Dear colleague,

The free-electron density in your manganese-doped gallium nitride follows from two facts: the donors fix the fraction of acceptors that are filled, and that fraction fixes the Fermi level. For a donor density $N_D$ below the deep-acceptor density $N_A$, the result derived here is

$$
n_0=n_1\,\frac{N_D}{N_A-N_D},\qquad n_1=g\,N_c\,e^{-(E_c-E_A)/(k_BT)} .
$$

Here $g$ is the degeneracy of the empty acceptor divided by that of the filled one. I also derive a bound on the error made by leaving free carriers out of the charge balance, and I end with numbers for your acceptor.

## Premises and conventions

1. The crystal is uniform, electrically neutral and in thermal equilibrium at temperature $T$, with one Fermi level $E_F$.
2. Each acceptor is either empty and neutral, $A^0$, or filled with one extra electron and negative, $A^-$. The two states have degeneracies $g_0$ and $g_-$, and $g=g_0/g_-$. The energy needed to turn $A^0$ into $A^-$ is $E_A$, on the same scale as the band edges.
3. Each donor is either empty and positive, with degeneracy 1, or filled and neutral, with spin degeneracy 2. Its level $E_D$ lies a small energy $\varepsilon_D=E_c-E_D$ below the conduction-band edge $E_c$.
4. Different centres do not interact, and there are no other charged defects.
5. The band edges are parabolic and isotropic, with density-of-states masses $m_c$ and $m_v$ and a twofold spin degeneracy. The Fermi level lies many $k_BT$ inside the gap.

The symbols $N_A^0$, $N_A^-$, $N_D^0$ and $N_D^+$ denote the densities of the centres in each charge state, so $N_A^0+N_A^-=N_A$ and $N_D^0+N_D^+=N_D$. The free-hole density is $p$, and $E_v$ is the valence-band edge.

## Step 1: the filled fraction of acceptors

An acceptor exchanges electrons with a reservoir at chemical potential $E_F$. Taking the energy of the empty state as zero, the statistical weights of its two charge states are

$$
w_0=g_0,\qquad w_-=g_-\,e^{-(E_A-E_F)/(k_BT)} .
$$

Because the centres are independent, the ratio of their densities equals the ratio of these weights:

$$
\frac{N_A^-}{N_A^0}=\frac{1}{g}\,e^{(E_F-E_A)/(k_BT)} .
$$

Together with $N_A^0+N_A^-=N_A$ this gives

$$
N_A^-=\frac{N_A}{1+g\,e^{(E_A-E_F)/(k_BT)}} .
$$

The degeneracy ratio enters as empty over filled. A larger number of empty states favours the empty acceptor, so a higher Fermi level is needed to reach the same filled fraction.

## Step 2: the free-electron density

A conduction-band state of wave vector $\mathbf k$ has energy $E=E_c+\hbar^2k^2/(2m_c)$. Write $z=(E-E_F)/(k_BT)$. The Fermi occupation is $f=1/(1+e^{z})$, and the Boltzmann factor $e^{-z}$ exceeds it by a fraction of itself equal to

$$
1-\frac{f}{e^{-z}}=\frac{1}{1+e^{z}}<e^{-z}\le e^{-(E_c-E_F)/(k_BT)} .
$$

The last expression bounds the fractional error for every state in the band, and hence for their sum. Premise 5 makes it small, so I replace $f$ by $e^{-z}$. Including spin,

$$
n=2\int\frac{d^3k}{(2\pi)^3}\,e^{-z}
=e^{-(E_c-E_F)/(k_BT)}\,\frac{1}{\pi^2}\int_0^\infty k^2e^{-ak^2}\,dk,
\qquad a=\frac{\hbar^2}{2m_ck_BT}.
$$

The Gaussian integral equals $\sqrt{\pi}/(4a^{3/2})$. Therefore

$$
n=N_c\,e^{-(E_c-E_F)/(k_BT)},\qquad
N_c=2\left(\frac{m_ck_BT}{2\pi\hbar^2}\right)^{3/2}.
$$

The same calculation for empty states in the valence band gives

$$
p=N_v\,e^{-(E_F-E_v)/(k_BT)},\qquad
N_v=2\left(\frac{m_vk_BT}{2\pi\hbar^2}\right)^{3/2}.
$$

The product $np=N_cN_ve^{-(E_c-E_v)/(k_BT)}$, which I call $n_i^2$, does not contain the Fermi level.

## Step 3: eliminating the Fermi level

Step 1 can be solved for the exponential that contains $E_F$:

$$
e^{(E_F-E_A)/(k_BT)}=g\,\frac{N_A^-}{N_A^0}.
$$

Splitting the exponent in step 2 as $E_F-E_c=(E_F-E_A)-(E_c-E_A)$ then gives

$$
n=N_c\,e^{-(E_c-E_A)/(k_BT)}\;g\,\frac{N_A^-}{N_A^0}
=n_1\,\frac{N_A^-}{N_A^0}.
$$

This is the mass-action law for releasing an electron, $A^-\rightleftharpoons A^0+e^-$, with $n_1$ as its equilibrium constant. It also gives $n_1$ a direct meaning: it is the electron density when half of the acceptors are filled. Equivalently,

$$
N_A^-=N_A\,\frac{n}{n+n_1}.
$$

## Step 4: charge balance

Neutrality requires

$$
n+N_A^-=p+N_D^+ .
$$

Substituting $N_D^+=N_D-N_D^0$ gives

$$
N_A^-=N_D+\delta,\qquad \delta=p-n-N_D^0 .
$$

The quantity $\delta$ collects the free carriers and the electrons that remain on donors. Since $N_A^0=N_A-N_D-\delta$, the mass-action law becomes

$$
n=G(\delta),\qquad G(\delta)=n_1\,\frac{N_D+\delta}{N_A-N_D-\delta}.
$$

No term has been dropped from the charge balance up to this point. Setting $\delta=0$ means that each donor gives its electron to an acceptor, so that $N_A^-=N_D$ and $N_A^0=N_A-N_D$. This yields the result:

$$
\boxed{\,n_0=G(0)=g\,N_c\,e^{-(E_c-E_A)/(k_BT)}\,\frac{N_D}{N_A-N_D}\,}
$$

The condition $N_D<N_A$ is needed for a positive density of empty acceptors. The corresponding Fermi level is

$$
E_F=E_A+k_BT\ln\frac{g\,N_D}{N_A-N_D}.
$$

## Step 5: a bound on what was dropped

To bound the error, I write $\delta$ as a function of $n$. The hole density is $p=n_i^2/n$. For the donors, the weights of premise 3 give

$$
\frac{N_D^0}{N_D^+}=2\,e^{(E_F-E_D)/(k_BT)}=\frac{2n}{N_c}\,e^{\varepsilon_D/(k_BT)} .
$$

As $n$ rises, $p$ falls while $n$ and $N_D^0$ rise. Hence $\delta(n)$ decreases strictly. The function $G(\delta)$, in contrast, increases strictly for $-N_D<\delta<N_A-N_D$.

Let $\delta_0=\delta(n_0)$, and suppose first that $0<\delta_0<N_A-N_D$. If the solution $n$ of the full balance were at or below $n_0$, then $\delta(n)\ge\delta_0>0$. That would imply $n=G(\delta(n))>G(0)=n_0$, a contradiction. So $n>n_0$, which in turn means $\delta(n)<\delta_0$. The full solution therefore obeys

$$
n_0<n<G(\delta_0).
$$

For $-N_D<\delta_0<0$ the same argument holds with the inequalities reversed. In both cases the full solution lies between $G(0)$ and $G(\delta_0)$, and the relative distance between these limits is

$$
\frac{G(\delta_0)}{G(0)}-1=\frac{\delta_0\,N_A}{N_D\,(N_A-N_D-\delta_0)} .
$$

The neglect is justified when the magnitude of this expression is small. For that, $|\delta_0|$ must be small compared with both $N_D$ and $N_A-N_D$. Comparing the free carriers with $N_A$ alone is not sufficient: near $N_D=N_A$ it is the small remainder $N_A-N_D$ that sets the scale.

## What the formula says about a growth series

**Concentrations.** At fixed temperature, $n_0$ depends on the doping through the ratio $N_D/N_A$ alone. Doubling both densities leaves it unchanged. For small changes, differentiation gives

$$
\frac{dn_0}{n_0}=\frac{N_A}{N_A-N_D}\left(\frac{dN_D}{N_D}-\frac{dN_A}{N_A}\right).
$$

The prefactor grows without limit as $N_D$ approaches $N_A$, so a given relative variation in doping then produces an increasingly large relative variation in $n_0$.

**Temperature.** Let the level separation vary linearly, $E_c-E_A=E_0-\beta T$, while $g$, $m_c$, $N_A$ and $N_D$ stay constant. Because $N_c\propto T^{3/2}$,

$$
\ln\!\left(n_0T^{-3/2}\right)=\text{constant}+\frac{\beta}{k_B}-\frac{E_0}{k_BT}.
$$

A plot against $1/(k_BT)$ has slope $-E_0$. The slope thus gives the separation extrapolated linearly to zero temperature, not its value at the temperature of the measurement. The coefficient $\beta$ appears in the intercept, together with $\ln g$, so this plot cannot separate the two.

**Holes.** Dividing $n_i^2$ by $n_0$ gives the companion result

$$
p_0=p_1\,\frac{N_A-N_D}{N_D},\qquad p_1=\frac{N_v}{g}\,e^{-(E_A-E_v)/(k_BT)} .
$$

Electrons and holes are equally numerous when $N_D/(N_A-N_D)=\sqrt{p_1/n_1}$, that is, at the donor density

$$
N_D^{\times}=N_A\,\frac{\sqrt{p_1}}{\sqrt{n_1}+\sqrt{p_1}} .
$$

Below $N_D^{\times}$ holes outnumber electrons. Where $|\delta_0|$ is small compared with both $N_D$ and $N_A-N_D$, as step 5 requires, the formula for $n_0$ then gives the density of the minority carriers.

## Your acceptor at 600 K

The acceptor level is set at 1.8 eV above the valence band. The compiled fundamental gap of wurtzite GaN is 3.44 eV at 300 K (Wing 2021). My model keeps this gap at 600 K, which puts the level 1.64 eV below the conduction band. The other inputs are:

| Quantity | Value | Status |
|---|---|---|
| Acceptor density $N_A$ | 10¹⁸ cm$^{-3}$ | given |
| Donor density $N_D$ | 2 × 10¹⁷ cm$^{-3}$ | given |
| Electron mass $m_c/m_e$ | 0.2 | assumed |
| Hole mass $m_v/m_e$ | 1.5 | assumed |
| Empty-state degeneracy $g_0$ | 5 | assumed |
| Filled-state degeneracy $g_-$ | 6 | assumed |
| Donor depth $\varepsilon_D$ | 0.03 eV | assumed |

The two acceptor degeneracies are the multiplicities $2S+1$ of assumed spins $S=2$ and $S=5/2$, with no orbital degeneracy. Their ratio is $g=$ 0.833. The densities below are results of this model.

The thermal energy is $k_BT=$ 0.0517 eV, and the effective density of states is $N_c=$ 6.35 × 10¹⁸ cm$^{-3}$. These give

$$
n_1=g\,N_c\,e^{-(E_c-E_A)/(k_BT)},
$$

with the value 8.87 × 10⁴ cm$^{-3}$. The compensation factor $N_D/(N_A-N_D)$ is 0.250, so the free-electron density is

**$n_0=$ 2.22 × 10⁴ cm$^{-3}$.**

The Fermi level lies 1.72 eV above the valence band. The Boltzmann factors at the two band edges are 3.5 × 10⁻¹⁵ for electrons and 3.6 × 10⁻¹⁵ for holes, which bound the fractional errors of step 2.

The hole density is $p_0=$ 4.76 × 10⁵ cm$^{-3}$, larger than $n_0$. This agrees with the crossover criterion: $N_D^{\times}=$ 5.36 × 10¹⁷ cm$^{-3}$ exceeds the chosen donor density. In this model crystal, then, the electrons are the minority carriers, and $n_0$ must not be read as the total free-carrier density.

At what donor density do electrons overtake holes in this crystal? The plot shows $n_0$ and $p_0$ against $N_D$, with $N_A=$ 10¹⁸ cm$^{-3}$, $T=$ 600 K and the other inputs of the table held fixed. The curves cross at $N_D^{\times}$, to the right of your donor density, and $n_0$ climbs ever more steeply as $N_D$ approaches $N_A$.

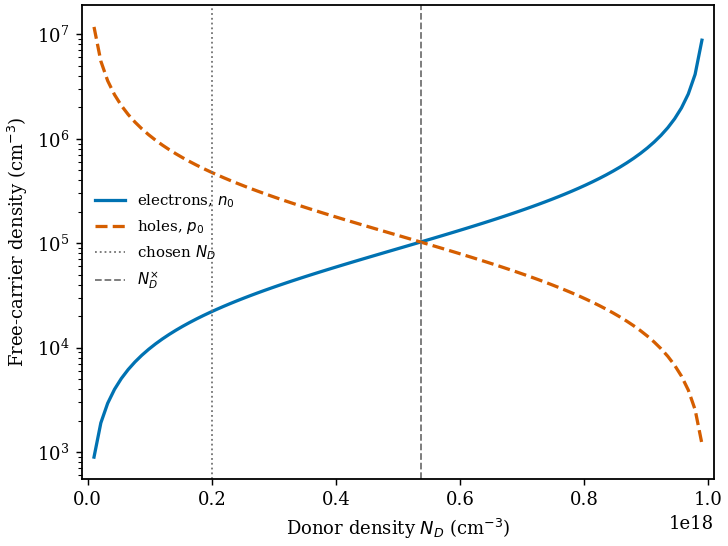

For the charge balance, $\delta_0=$ 4.51 × 10⁵ cm$^{-3}$. The bound of step 5 places the full solution above $n_0$ by a fraction of at most 2.8 × 10⁻¹². As a separate check, I solved the complete neutrality condition numerically for the Fermi level, keeping electrons, holes and neutral donors. It gives $n=$ 2.22 × 10⁴ cm$^{-3}$.

The assumption about the gap matters far more than the neglected charge. If the gap at 600 K were smaller by an assumed 0.1 eV, with the acceptor still 1.8 eV above the valence band, $E_c-E_A$ would shrink by the same amount. The electron density would then be multiplied by $e^{\Delta/(k_BT)}$, where $\Delta$ is the reduction, which is a factor of 6.92. The hole density $p_0$ would stay the same, because $p_1$ contains the distance from the acceptor level to the valence band and not the gap.